# Reflectance of N identical lossless periods

## The result and its conventions

A multilayer mirror consists of $N$ identical periods of thickness $d$. Light falls on it at normal incidence, and the same medium, of real index $n_0$, lies in front of the stack and behind it. The refractive index $n(z)$ inside the stack is real, so there is no loss. The claim is

$$R_N=\frac{|C|^2}{|C|^2+\left(\dfrac{\sin Kd}{\sin NKd}\right)^2}.$$

Here $C$ is an off-diagonal element of the plane-wave transfer matrix of one period, and $K$ is the Bloch wavenumber. Two derivations follow. At each **Predict**, cover the lines below it and write down your own next step.

**Fields.** The time factor is $e^{-i\omega t}$ and $k_0=2\pi/\lambda$, with $\lambda$ the vacuum wavelength. The electric field obeys $E''+k_0^2n^2E=0$. With $F=E'/(ik_0)$ this becomes

$$E'=ik_0F,\qquad F'=ik_0n^2E,$$

and both $E$ and $F$ are continuous at every interface.

**Amplitudes.** The planes $j=0,1,\dots,N$ bound the periods. At each plane the forward amplitude $f_j$ and the backward amplitude $b_j$ are defined by

$$E_j=f_j+b_j,\qquad F_j=n_0(f_j-b_j).$$

This is a decomposition into plane waves of the outer medium. It can be made at every plane, because it uses the continuous quantities $E$ and $F$.

**Transfer matrix.** The matrix $M$ of one period gives the amplitudes on its left from those on its right:

$$\begin{pmatrix}f_j\\b_j\end{pmatrix}=M\begin{pmatrix}f_{j+1}\\b_{j+1}\end{pmatrix},\qquad M=\begin{pmatrix}A&B\\C&D\end{pmatrix}.$$

**Bloch wavenumber.** A Bloch wave has $(f_{j+1},b_{j+1})=e^{i\theta}(f_j,b_j)$ with $\theta=Kd$.

**A sequence that both routes use.** Let $u_0=0$, $u_1=1$ and

$$u_{m+1}=2\cos\theta\,u_m-u_{m-1}.$$

Its solution is $u_m=\sin m\theta/\sin\theta$, taken as a limit where $\sin\theta=0$. In terms of the Chebyshev polynomials of the second kind, $u_m=U_{m-1}(\cos\theta)$. If $\cos\theta$ is real, every $u_m$ is real, even when $\theta$ is complex.

## Route 1: a power of the transfer matrix

### Step 1: the form of M

**Predict.** The index is real. What does complex conjugation of a solution do to $f$ and $b$?

If $E$ solves the wave equation, so does $E^*$. The partner of $E^*$ is $(E^*)'/(ik_0)=-F^*$. The new forward amplitude is therefore $\tfrac12(E^*-F^*/n_0)=b^*$, and the new backward amplitude is $f^*$. Conjugation exchanges the two amplitudes and conjugates them. Applied to the definition of $M$, this gives

$$D=A^*,\qquad B=C^*.$$

The field equations also give $(E^*F+EF^*)'=0$ for real $n$. Since $E^*F+EF^*=2n_0(|f|^2-|b|^2)$, the net flux $|f|^2-|b|^2$ is the same at all planes. Setting $f_{j+1}=1$ and $b_{j+1}=0$ yields

$$|A|^2-|C|^2=1.$$

Hence $\det M=AA^*-CC^*=1$.

### Step 2: the Bloch phase

A Bloch wave is an eigenvector of $M$ with eigenvalue $e^{-i\theta}$. Because $\det M=1$, the other eigenvalue is $e^{i\theta}$. The trace then gives

$$2\cos\theta=A+A^*=2\,\mathrm{Re}\,A,$$

which is real.

### Step 3: the power

**Predict.** The Cayley–Hamilton theorem says that $M$ satisfies its own characteristic equation. What form must $M^N$ take?

The theorem reads $M^2=2\cos\theta\,M-1$, where 1 stands for the unit matrix. Every power is therefore a combination of $M$ and the unit matrix. The claim is

$$M^N=u_NM-u_{N-1}.$$

It holds for $N=1$. If it holds for $N$, multiplication by $M$ gives

$$M^{N+1}=u_N(2\cos\theta\,M-1)-u_{N-1}M=u_{N+1}M-u_N,$$

so it holds for $N+1$.

### Step 4: the reflectance

**Predict.** The unit matrix has no off-diagonal elements. What is the lower left element of $M^N$?

It is $C_N=u_NC$. No light enters from behind, so $b_N=0$. Taking $f_N=1$ gives $f_0=A_N$ and $b_0=C_N$, and the reflectance is $|C_N|^2/|A_N|^2$.

The flux argument of Step 1 holds for the whole stack too, so $|A_N|^2=1+|C_N|^2$. Therefore

$$R_N=\frac{|C|^2u_N^2}{1+|C|^2u_N^2}.$$

Where $u_N\neq0$, division of numerator and denominator by $u_N^2=(\sin N\theta/\sin\theta)^2$ gives the stated result. Where $u_N=0$, the reflectance is zero.

## Route 2: scattering between neighbouring periods

This route multiplies no matrices. It treats each period as a scatterer and follows the backward wave from the rear of the stack to the front.

### Step 1: one period as a scatterer

Let $r$ and $t$ be the reflection and transmission amplitudes of one period for light from the left. For light from the right they are $r'$ and $t'$.

For two solutions of the wave equation at the same wavelength, the field equations give $(E_1F_2-E_2F_1)'=0$. In amplitudes, $b_1f_2-f_1b_2$ is the same on both sides of the period, where the indices 1 and 2 here label the solutions. Take light from the left as solution 1 and light from the right as solution 2. The left side gives $-t'$ and the right side gives $-t$, so $t'=t$.

The period between planes $j$ and $j+1$ thus obeys

$$b_j=rf_j+tb_{j+1},\qquad f_{j+1}=tf_j+r'b_{j+1}.$$

Also $t\neq0$. With $t=0$, light from the left would leave $E=F=0$ at the right plane, and the field equations would then make the field vanish everywhere, against the premise of an incident wave.

### Step 2: eliminate the forward wave

**Predict.** Solve the first equation for $f_j$ and insert it in the second. How many neighbouring planes does the resulting equation connect?

For $r\neq0$ the first equation gives $f_j=(b_j-tb_{j+1})/r$. The same expression with $j$ raised by one gives $f_{j+1}$. Insertion yields

$$b_{j+1}-tb_{j+2}=t(b_j-tb_{j+1})+rr'b_{j+1},$$

and, after collecting terms,

$$b_j+b_{j+2}=\frac{1+t^2-rr'}{t}\,b_{j+1}.$$

Three planes are connected. A Bloch wave has $b_{j+1}=e^{i\theta}b_j$, so the coefficient on the right is $2\cos\theta$.

### Step 3: start at the rear

**Predict.** Which boundary value is known at once?

No light comes from behind, so $b_N=0$. Write $b_{N-1}=\beta$. Followed towards the front, the recursion is that of $u_m$, which gives

$$b_{N-m}=\beta u_m.$$

In particular $b_0=\beta u_N$ and $b_1=\beta u_{N-1}$. The incident amplitude is $f_0=(b_0-tb_1)/r$, and the reflection amplitude of the stack is

$$r_N=\frac{b_0}{f_0}=\frac{r\,u_N}{u_N-t\,u_{N-1}}.$$

### Step 4: use the absence of loss

Without loss, the outgoing flux equals the incoming flux for every choice of $f_j$ and $b_{j+1}$:

$$|b_j|^2+|f_{j+1}|^2=|f_j|^2+|b_{j+1}|^2.$$

The squared terms and the cross terms give

$$|r|^2+|t|^2=1,\qquad r^*t+t^*r'=0.$$

**Predict.** Is the coefficient $2\cos\theta$ real?

The second relation gives $rr'=-|r|^2t/t^*$. Since $t^2=|t|^2t/t^*$, the difference is $t^2-rr'=t/t^*$. Hence

$$2\cos\theta=\frac1t+\frac1{t^*}=2\,\mathrm{Re}\,\frac1t,$$

which is real, and so are all $u_m$.

### Step 5: the modulus

One identity is needed:

$$u_m^2-2\cos\theta\,u_mu_{m-1}+u_{m-1}^2=1.$$

Call its left side $Q_m$. Then

$$Q_{m+1}=u_{m+1}(u_{m+1}-2\cos\theta\,u_m)+u_m^2=-u_{m+1}u_{m-1}+u_m^2=Q_m,$$

where the recursion was used twice. Since $Q_1=1$, the identity holds for all $m\ge1$.

**Predict.** Divide numerator and denominator of $r_N$ by $t$. What is the squared modulus of the new denominator?

$$\left|\frac{u_N}{t}-u_{N-1}\right|^2=\frac{u_N^2}{|t|^2}-2\cos\theta\,u_Nu_{N-1}+u_{N-1}^2=u_N^2\left(\frac1{|t|^2}-1\right)+1.$$

The bracket equals $|r|^2/|t|^2$. To connect it with $C$, set $b_{j+1}=0$ and $f_{j+1}=1$ in the scattering equations. They give $f_j=1/t$ and $b_j=r/t$, so that $A=1/t$ and $C=r/t$. The bracket is $|C|^2$, and

$$R_N=\frac{|C|^2u_N^2}{1+|C|^2u_N^2}.$$

This is the result of Route 1. If $r=0$, then $r'=0$ as well. With $b_N=0$ all backward amplitudes vanish, and both sides are zero.

## What each route assumes

Both routes assume linear optics, normal incidence, identical periods, a real index and the same outer medium on both sides. They use these premises at different places.

| Step | Route 1 | Route 2 |
|---|---|---|
| Solving for $N$ periods | $\det M=1$ and the Cayley–Hamilton theorem | $t'=t$ and the boundary value $b_N=0$ |
| Real $\cos\theta$ | conjugate of a solution is a solution | flux balance of one period |
| Final modulus | flux balance of the whole stack | flux balance of one period and the identity for $u_m$ |
| Case treated apart | none before the division by $u_N^2$ | $r=0$ |

**Predict.** Which part of Route 2 survives if the index is complex inside the layers?

The relation $t'=t$ came from $(E_1F_2-E_2F_1)'=0$, which holds for complex $n$ too. Steps 1 to 3 of Route 2 therefore remain valid, with $2\cos\theta=(1+t^2-rr')/t$ now complex in general. The amplitude $r_N=ru_N/(u_N-tu_{N-1})$ still holds if $r$ and $t$ are nonzero and $u_N-tu_{N-1}\neq0$. Steps 4 and 5 used flux balance, so the closed form for $R_N$ rests on the absence of loss.

## The peak of a Mo/Si model stack

Take $N=$ 40 bilayers designed for $\lambda_0=$ 13.5 nm. The layer in the role of Mo has the assumed index $n_1=$ 0.92, and the layer in the role of Si has the assumed index $n_2=$ 1. Both indices are real and independent of wavelength, and the outer medium has $n_0=n_2$. All numbers below belong to this model.

Each layer is a quarter wave thick at $\lambda_0$, so $d_1=\lambda_0/(4n_1)=$ 3.67 nm and $d_2=\lambda_0/(4n_2)=$ 3.38 nm. The period is $d=$ 7.04 nm. At wavelength $\lambda$ each layer has the phase thickness $\delta=\pi\lambda_0/(2\lambda)$.

### One period

Let $\rho=n_2/n_1$, and let the layer of index $n_1$ come first. Its field equations give

$$E_L=E_R\cos\delta-\frac{i}{n_1}F_R\sin\delta,\qquad F_L=F_R\cos\delta-in_1E_R\sin\delta.$$

The indices $L$ and $R$ mark its left and right faces. A purely forward wave at the right face has $E_R=1$ and $F_R=n_2$. Splitting $E_L$ and $F_L$ into amplitudes, and adding the factor $e^{-i\delta}$ for the second layer, gives

$$A=e^{-i\delta}\left[\cos\delta-\frac i2\left(\rho+\frac1\rho\right)\sin\delta\right],\qquad C=-\frac i2e^{-i\delta}\left(\rho-\frac1\rho\right)\sin\delta.$$

Define $q_0=\ln\rho$ and $x=\sin^2\delta$. Then

$$|C|^2=x\sinh^2q_0,\qquad \cos\theta=\mathrm{Re}\,A=1-x(1+\cosh q_0).$$

### The value at the design wavelength

**Predict.** At $\lambda_0$, $x=1$. Is $\theta$ real there?

Here $\cos\theta=-\cosh q_0<-1$, so $\theta=\pi+iq_0$ is complex and the wavelength lies in a stop band. The ratio of sines becomes

$$\left(\frac{\sin\theta}{\sin N\theta}\right)^2=\frac{\sinh^2q_0}{\sinh^2Nq_0}.$$

With $|C|^2=\sinh^2q_0$, the result reduces to

$$R_N(\lambda_0)=\tanh^2\left(N\ln\frac{n_2}{n_1}\right).$$

The model gives $q_0=$ 0.08338 and $R_N=$ 0.9949. The transmitted fraction is 0.506 percent.

### Why this is the peak

$R_N$ grows with the product $|C|^2u_N^2$, so it suffices to compare this product for $0<\delta<\pi$, that is, for $\lambda>\lambda_0/2$.

- **Pass band,** $|\cos\theta|\le1$. The quotient $\sin N\theta/\sin\theta$ is a sum of $N$ terms of modulus one, so $u_N^2\le N^2$. Here $x<1$, and the product is below $N^2\sinh^2q_0$.
- **Stop band,** $\theta=\pi+iq$ with $\cosh q=x(1+\cosh q_0)-1$. Now $|u_N|=\sinh Nq/\sinh q$ is a sum of $N$ hyperbolic cosines. It is at least $N$ and does not fall as $q$ grows. Since $q$ and $|C|^2$ both grow with $x$, the product is largest at $x=1$.

At $x=1$ the product is $\sinh^2Nq_0\ge N^2\sinh^2q_0$, which exceeds every pass-band value. The peak therefore lies at $\lambda=\lambda_0$.

### Two points on the long-wave side

At the band edge $\cos\theta=-1$, so $u_N^2=N^2$ and $x=2/(1+\cosh q_0)$. The first zero of $R_N$ beyond it has $\theta=\pi-\pi/N$, hence $x=[1+\cos(\pi/N)]/(1+\cosh q_0)$. In both cases $\lambda=\pi\lambda_0/(2\arcsin\sqrt x)$.

The reflectance $R_N$ of the model stack is plotted against wavelength around the peak and on its long-wave side, with $N=$ 40, $n_1=$ 0.92 and $n_0=n_2=$ 1 held fixed. It falls only slightly from the peak to the band edge, then drops steeply to the first zero and rises again beyond it.

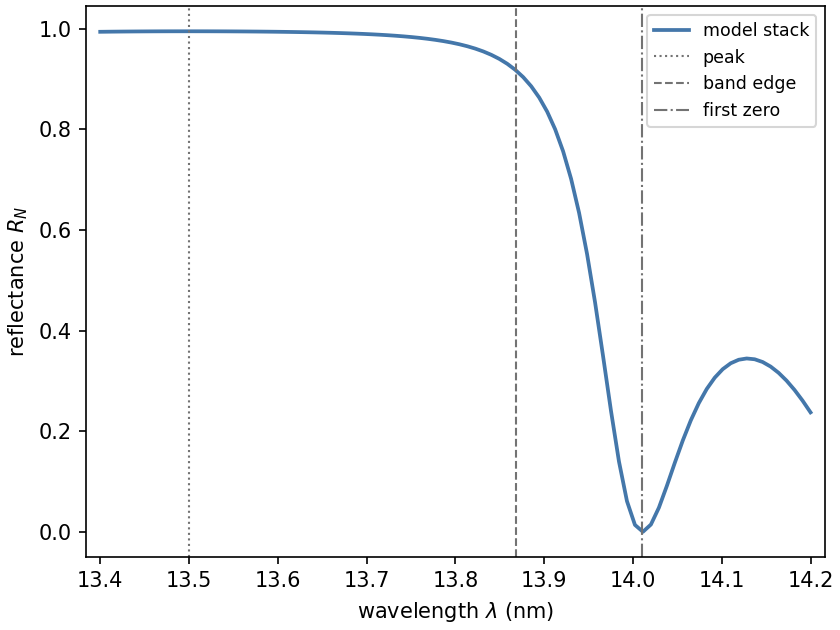

| Point | Wavelength (nm) | $R_N$ |
|---|---|---|
| Peak | 13.5 | 0.9949 |
| Band edge | 13.87 | 0.9176 |
| First zero | 14.01 | 0 |

### A last prediction

**Predict.** How many periods does the model need for a peak reflectance of at least 0.99?

Solve the peak formula for $N$:

$$N\ge\frac{\operatorname{artanh}\sqrt{R}}{\ln(n_2/n_1)}.$$

The right side is 35.9, so the smallest whole number is 36.